# Effective width of a dose-limited diffused stripe

**The result under comment.** A stripe of mask width $W$ receives a fixed donor dose and is then driven in. If the mobility falls with donor concentration as $\mu\propto N^{-a}$, with $0\le a<1$, a wide stripe conducts like a piece of the unbounded layer whose width is

$$W_{\rm eff}=W+2\,\delta W,\qquad \delta W=2\sqrt{Dt}\;J(a),$$

$$J(a)=\int_{-\infty}^{\infty}\left[F(u)^{1-a}-H(-u)\right]du,\qquad F(u)=\tfrac12\,\mathrm{erfc}(u).$$

Here $H$ is the unit step, $D$ the diffusivity and $t$ the drive-in time. The correction vanishes for constant mobility and is positive for $0<a<1$. The comments below supply the steps in order.

## Comment 1. What is assumed

Let $x$ run across the stripe, $y$ along it and $z$ in depth. The stripe is centred on $x=0$, and its donors start in the buried plane $z=0$. The premises are these.

1. At $t=0$ the donor dose per area is $Q$ for $|x|<W/2$ and zero outside. No donors are added or lost afterwards.
2. $D$ is the same everywhere and does not depend on concentration. The silicon is treated as unbounded in $x$ and $z$, and nothing varies along $y$.
3. The light doping of the surrounding silicon is set to zero. Each diffused donor supplies one mobile electron, and the electron density equals $N$ at every point. Electrons carry all the current.
4. The mobility is $\mu(N)=\mu_r\,(N/N_r)^{-a}$ at every concentration present, where $\mu_r$ is the mobility at the reference concentration $N_r$.
5. Two contact planes a distance $L$ apart in $y$ hold a voltage $V$ between them.
6. "Wide" means the limit in which $W/\sqrt{Dt}$ tends to infinity.

Two abbreviations are used throughout: $\lambda=2\sqrt{Dt}$ and $b=1-a$, so that $0<b\le1$.

## Comment 2. Why the concentration is a product

The donor distribution at time $t$ is the initial distribution convolved with the heat kernel. In two dimensions that kernel is a product,

$$\frac{e^{-(x-x')^2/\lambda^2}}{\lambda\sqrt\pi}\;\frac{e^{-(z-z')^2/\lambda^2}}{\lambda\sqrt\pi}.$$

The initial distribution is also a product: a box in $x$ times a delta function in $z$. Therefore

$$N(x,z)=Q\,f(x)\,g(z),\qquad g(z)=\frac{e^{-z^2/\lambda^2}}{\lambda\sqrt\pi},$$

$$f(x)=\int_{-W/2}^{W/2}\frac{e^{-(x-x')^2/\lambda^2}}{\lambda\sqrt\pi}\,dx'.$$

To evaluate $f$, put $p=(x-x')/\lambda$, $s=x/\lambda$ and $w=W/(2\lambda)$. Then $dx'=-\lambda\,dp$, and exchanging the limits absorbs the minus sign:

$$f=\frac1{\sqrt\pi}\int_{s-w}^{s+w}e^{-p^2}dp=F(s-w)-F(s+w).$$

The last form follows from $F(u)=\pi^{-1/2}\int_u^\infty e^{-p^2}dp$. The factor $g$ has unit integral over $z$, so $Qf(x)$ is the dose per area found at lateral position $x$ after drive-in.

## Comment 3. Why the conductances of all filaments add

The concentration varies in $x$ and $z$, so there are built-in fields in those directions. They do not disturb the sum. The electron current density is $\mu N\,\nabla E_F$, where $E_F$ is the electron quasi-Fermi energy, and this expression contains drift and diffusion together.

Take $E_F$ linear in $y$ and constant in $x$ and $z$, with a total change of magnitude $qV$ over $L$, where $q$ is the elementary charge. The current then points along $y$. Its divergence is zero because $\mu N$ does not vary along $y$, and the contact conditions are met. The current density has magnitude $q\mu N\,V/L$, so the conductance is

$$G=\frac1L\iint q\,\mu(N)\,N\,dx\,dz.$$

## Comment 4. Why the depth profile drops out of the width

With the power law, $q\mu N=q\mu_rN_r^{a}N^{b}$. Since $N$ is a product, so is its power, and the double integral separates:

$$G=\frac1L\left[q\mu_rN_r^{a}Q^{b}\int_{-\infty}^{\infty}g^{b}\,dz\right]\int_{-\infty}^{\infty}f^{b}\,dx.$$

In a laterally unbounded layer of the same dose and drive-in, $f=1$ everywhere. The bracket is therefore the sheet conductance $G_s$ of that layer. This gives

$$G=\frac{G_sW_{\rm eff}}{L},\qquad W_{\rm eff}=\int_{-\infty}^{\infty}f(x)^{1-a}\,dx.$$

The width is thus defined by comparison with the unbounded layer, and $g$ enters $G_s$ alone.

For the buried plane source the bracket can be completed. With $v=z/\lambda$,

$$\int_{-\infty}^{\infty}g^b\,dz=\frac{\lambda}{(\lambda\sqrt\pi)^b}\int_{-\infty}^{\infty}e^{-bv^2}dv=\frac{(\lambda\sqrt\pi)^{a}}{\sqrt{1-a}}.$$

Let $N_0=Q/(\lambda\sqrt\pi)$ be the peak concentration of the unbounded layer. Then

$$G_s=\frac{q\,\mu_r\,Q}{\sqrt{1-a}}\left(\frac{N_r}{N_0}\right)^{a}.$$

## Comment 5. Why constant mobility leaves the mask width

For $a=0$ the effective width is the plain integral of $f$. The integrand in the convolution is positive, so the order of integration may be exchanged, and the kernel integrates to one over $x$:

$$\int_{-\infty}^{\infty}f\,dx=\int_{-W/2}^{W/2}dx'=W.$$

This holds for every $W$, wide or narrow. Donors that leave the mask window carry their conductance with them, and at constant mobility each donor contributes equally wherever it sits.

## Comment 6. How one stripe becomes two independent edges

From $F(-u)=1-F(u)$ it follows that $f$ is even in $s$. Half of the stripe therefore suffices. Measure position from the right-hand mask edge by $u=s-w$:

$$W_{\rm eff}=2\lambda\int_{-w}^{\infty}\left[F(u)-F(u+2w)\right]^{b}du.$$

The mask width has the matching form $W=2\lambda w=2\lambda\int_{-w}^{\infty}H(-u)\,du$. Subtraction gives, still for any width,

$$W_{\rm eff}-W=2\lambda\int_{-w}^{\infty}\left\{\left[F(u)-F(u+2w)\right]^{b}-H(-u)\right\}du.$$

As $w\to\infty$, $F(u+2w)\to0$ at each fixed $u$, and the integrand tends to $F(u)^b-H(-u)$. To take the limit under the integral, one needs an integrable bound that does not depend on $w$.

*Outside the mask edge, $u>0$.* Substituting $p=u+r$ in the integral for $F$ gives

$$F(u)=\frac{e^{-u^2}}{\sqrt\pi}\int_0^\infty e^{-2ur-r^2}dr\le\tfrac12e^{-u^2}.$$

The integrand lies between zero and $F(u)^b$, hence below $2^{-b}e^{-bu^2}$, which is integrable because $b>0$.

*Inside the mask edge, $-w<u<0$.* A number $y$ between 0 and 1 satisfies $y^b\ge y$ when $0<b\le1$. The magnitude of the integrand is therefore at most

$$1-F(u)+F(u+2w)=F(-u)+F(u+2w)\le2F(-u).$$

The last step uses $u+2w>w>-u$ and the fact that $F$ decreases. The bound $2F(|u|)$ is integrable.

Dominated convergence now permits the limit, and

$$W_{\rm eff}-W\;\longrightarrow\;2\lambda\,J(a)=2\,\delta W.$$

The factor 2 counts the edges. The other factor 2, inside $\lambda=2\sqrt{Dt}$, comes from the diffusion kernel.

## Comment 7. Why the correction is positive

The integrand of $J$ is negative inside the mask edge and positive outside, so its sign cannot be read off directly. Subtracting the constant-mobility case removes the difficulty. Exchanging the order of integration gives

$$\int_0^\infty F\,du=\frac1{\sqrt\pi}\int_0^\infty p\,e^{-p^2}dp=\frac1{2\sqrt\pi}.$$

For $u<0$, $F(u)-1=-F(-u)$, so the inner side contributes $-1/(2\sqrt\pi)$. The two sides cancel and $J(0)=0$. Both integrals converge, and their difference is

$$J(a)=\int_{-\infty}^{\infty}F(u)\left[F(u)^{-a}-1\right]du.$$

Since $0<F<1$, the bracket is positive for $0<a<1$, and so is $J$. At each $u$ the bracket grows with $a$, so $J$ grows with $a$ as well.

The factors have a direct meaning. Near a single edge, $F$ is the local dose divided by $Q$. The ratio $F^{-a}$ is the local mobility divided by the mobility at the same depth far inside the stripe. The added width is the dose weighted by its fractional gain in mobility: spreading leaves the number of electrons unchanged and raises the mobility of those near the edge.

Subtracting the constant-mobility case amounts to taking the area between two curves: the figure shows $F(u)^{1-a}$, the local sheet conductance relative to its value far inside the stripe, across one edge of a wide stripe for three fixed exponents $a$. The curves for $a=2/5$ and $a=4/5$ lie above the one for $a=0$, and the area between either of them and the $a=0$ curve, taken over all $u$, is $J(a)$. Most of that area lies outside the mask edge, and it grows with $a$.

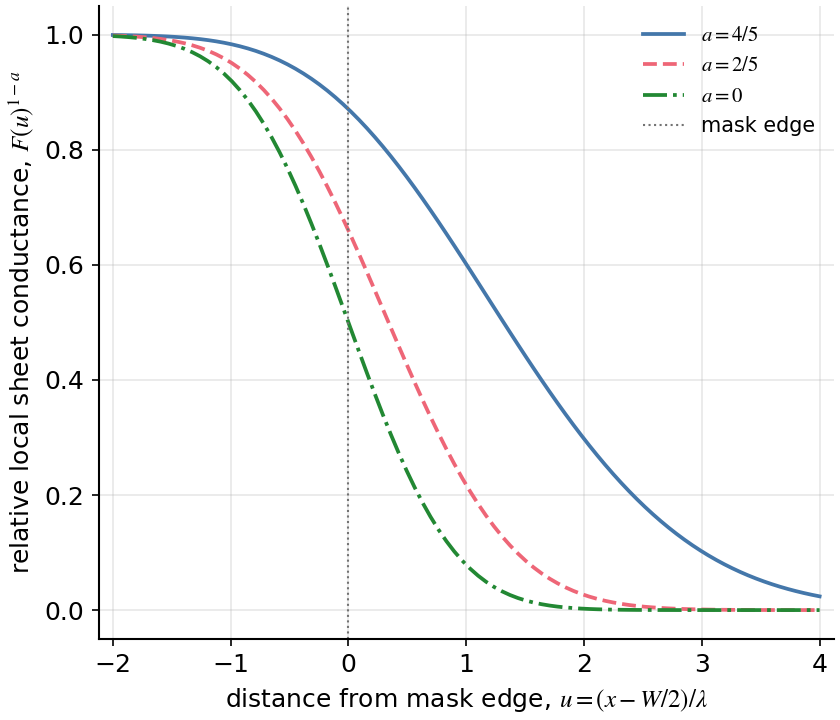

## Comment 8. Two bounds that guard against a wrong factor

*From below.* For $0<a<1$ the function $(1-r)^{-a}$ is convex in $r$ and lies above its tangent at $r=0$, so $(1-r)^{-a}\ge1+ar$. With $r=1-F$,

$$J(a)>a\int_{-\infty}^{\infty}F(1-F)\,du.$$

Integrate by parts, with $F'=-e^{-u^2}/\sqrt\pi$ and $1-2F=\mathrm{erf}(u)$. The boundary terms vanish, and

$$\int_{-\infty}^{\infty}F(1-F)\,du=\int_{-\infty}^{\infty}u\,\mathrm{erf}(u)\,\frac{e^{-u^2}}{\sqrt\pi}\,du.$$

Because $u\,e^{-u^2}=-\tfrac12\,(e^{-u^2})'$, a second integration by parts gives

$$\frac1{2\sqrt\pi}\int_{-\infty}^{\infty}e^{-u^2}\,\frac{2e^{-u^2}}{\sqrt\pi}\,du=\frac1\pi\sqrt{\frac\pi2}=\frac1{\sqrt{2\pi}}.$$

*From above.* The inner side contributes negatively to the original form of $J$. Dropping it and using $F\le\tfrac12e^{-u^2}$ on the outer side gives the second half of

$$\frac{a}{\sqrt{2\pi}}<J(a)<\frac{2^{-(1-a)}}2\sqrt{\frac{\pi}{1-a}}.$$

Numerical integration gives these values.

| $a$ | lower bound | $J(a)$ | upper bound |
|---|---|---|---|
| 1/5 | 0.0798 | 0.148 | 0.569 |
| 2/5 | 0.160 | 0.355 | 0.755 |
| 3/5 | 0.239 | 0.686 | 1.06 |
| 4/5 | 0.319 | 1.38 | 1.73 |

At $a=1$ the outer integrand would equal one at every $u>0$, and the integral would diverge. This is why the premise demands $a<1$.

## Comment 9. What changes with a surface or several heat steps

Suppose the silicon ends at a flat surface parallel to the buried plane, and no donors cross it. The depth factor $g$ then solves a one-dimensional problem with zero flux at the surface. The lateral factor $f$ is unchanged, because the surface condition does not involve $x$. So $G_s$ takes a new depth integral, while $\delta W$ keeps its form.

Suppose instead that $D$ varies in time but not in space. With $\theta=\int_0^t D(t')\,dt'$, the diffusion equation becomes $\partial N/\partial\theta=\nabla^2N$. Every step above then holds with $Dt$ replaced by $\theta$. Successive heat steps add their products of diffusivity and time, and $\delta W$ grows as the square root of the sum.

## Comment 10. How the correction enters a layout

The resistance of a wide stripe is

$$R=\frac{L}{G_s\,(W+2\,\delta W)}.$$

For a prescribed $R$ and $L$, the mask width follows by solving for $W$:

$$W=\frac{L}{R\,G_s}-2\,\delta W.$$

The mask must be drawn narrower than the uncorrected estimate $L/(RG_s)$ by $2\,\delta W$. The same relation shows how to extract the correction from stripes of different mask widths that share one dose and one drive-in. Their values of $L/R$ lie on a straight line in $W$ with slope $G_s$, and the line extrapolates to zero at $W=-2\,\delta W$.

## Comment 11. A buried antimony stripe in numbers

Consider a model antimony stripe in lightly doped silicon, with mask width 4 µm and length 200 µm. The dose is 10¹⁴ cm⁻² and the drive-in lasts 7200 s. The material parameters are assumed: a diffusivity of 10⁻¹³ cm²/s, a mobility exponent $a=$ 0.4, and a mobility of 300 cm²/(V s) at the reference concentration 10¹⁸ cm⁻³. The results belong to this model.

**Diffusion scale.** $\lambda=2\sqrt{Dt}$ is 0.537 µm, and $W/\lambda$ is 7.45.

**Edge correction.** The integral is $J=$ 0.355, so each edge adds $\delta W=$ 0.191 µm. The effective width is 4.381 µm. Integrating $f^{1-a}$ for the finite stripe, without the wide-stripe limit, gives 4.381 µm.

**Sheet conductance.** The peak concentration $N_0$ is 1.05 × 10¹⁸ cm⁻³, and the formula of Comment 4 gives a sheet resistance $1/G_s$ of 164 Ω per square.

**Resistance.** The mask width alone would give $L/(G_sW)=$ 8220 Ω. With both edges included, the resistance is

$R=$ 7510 Ω,

which is lower by 8.70 per cent.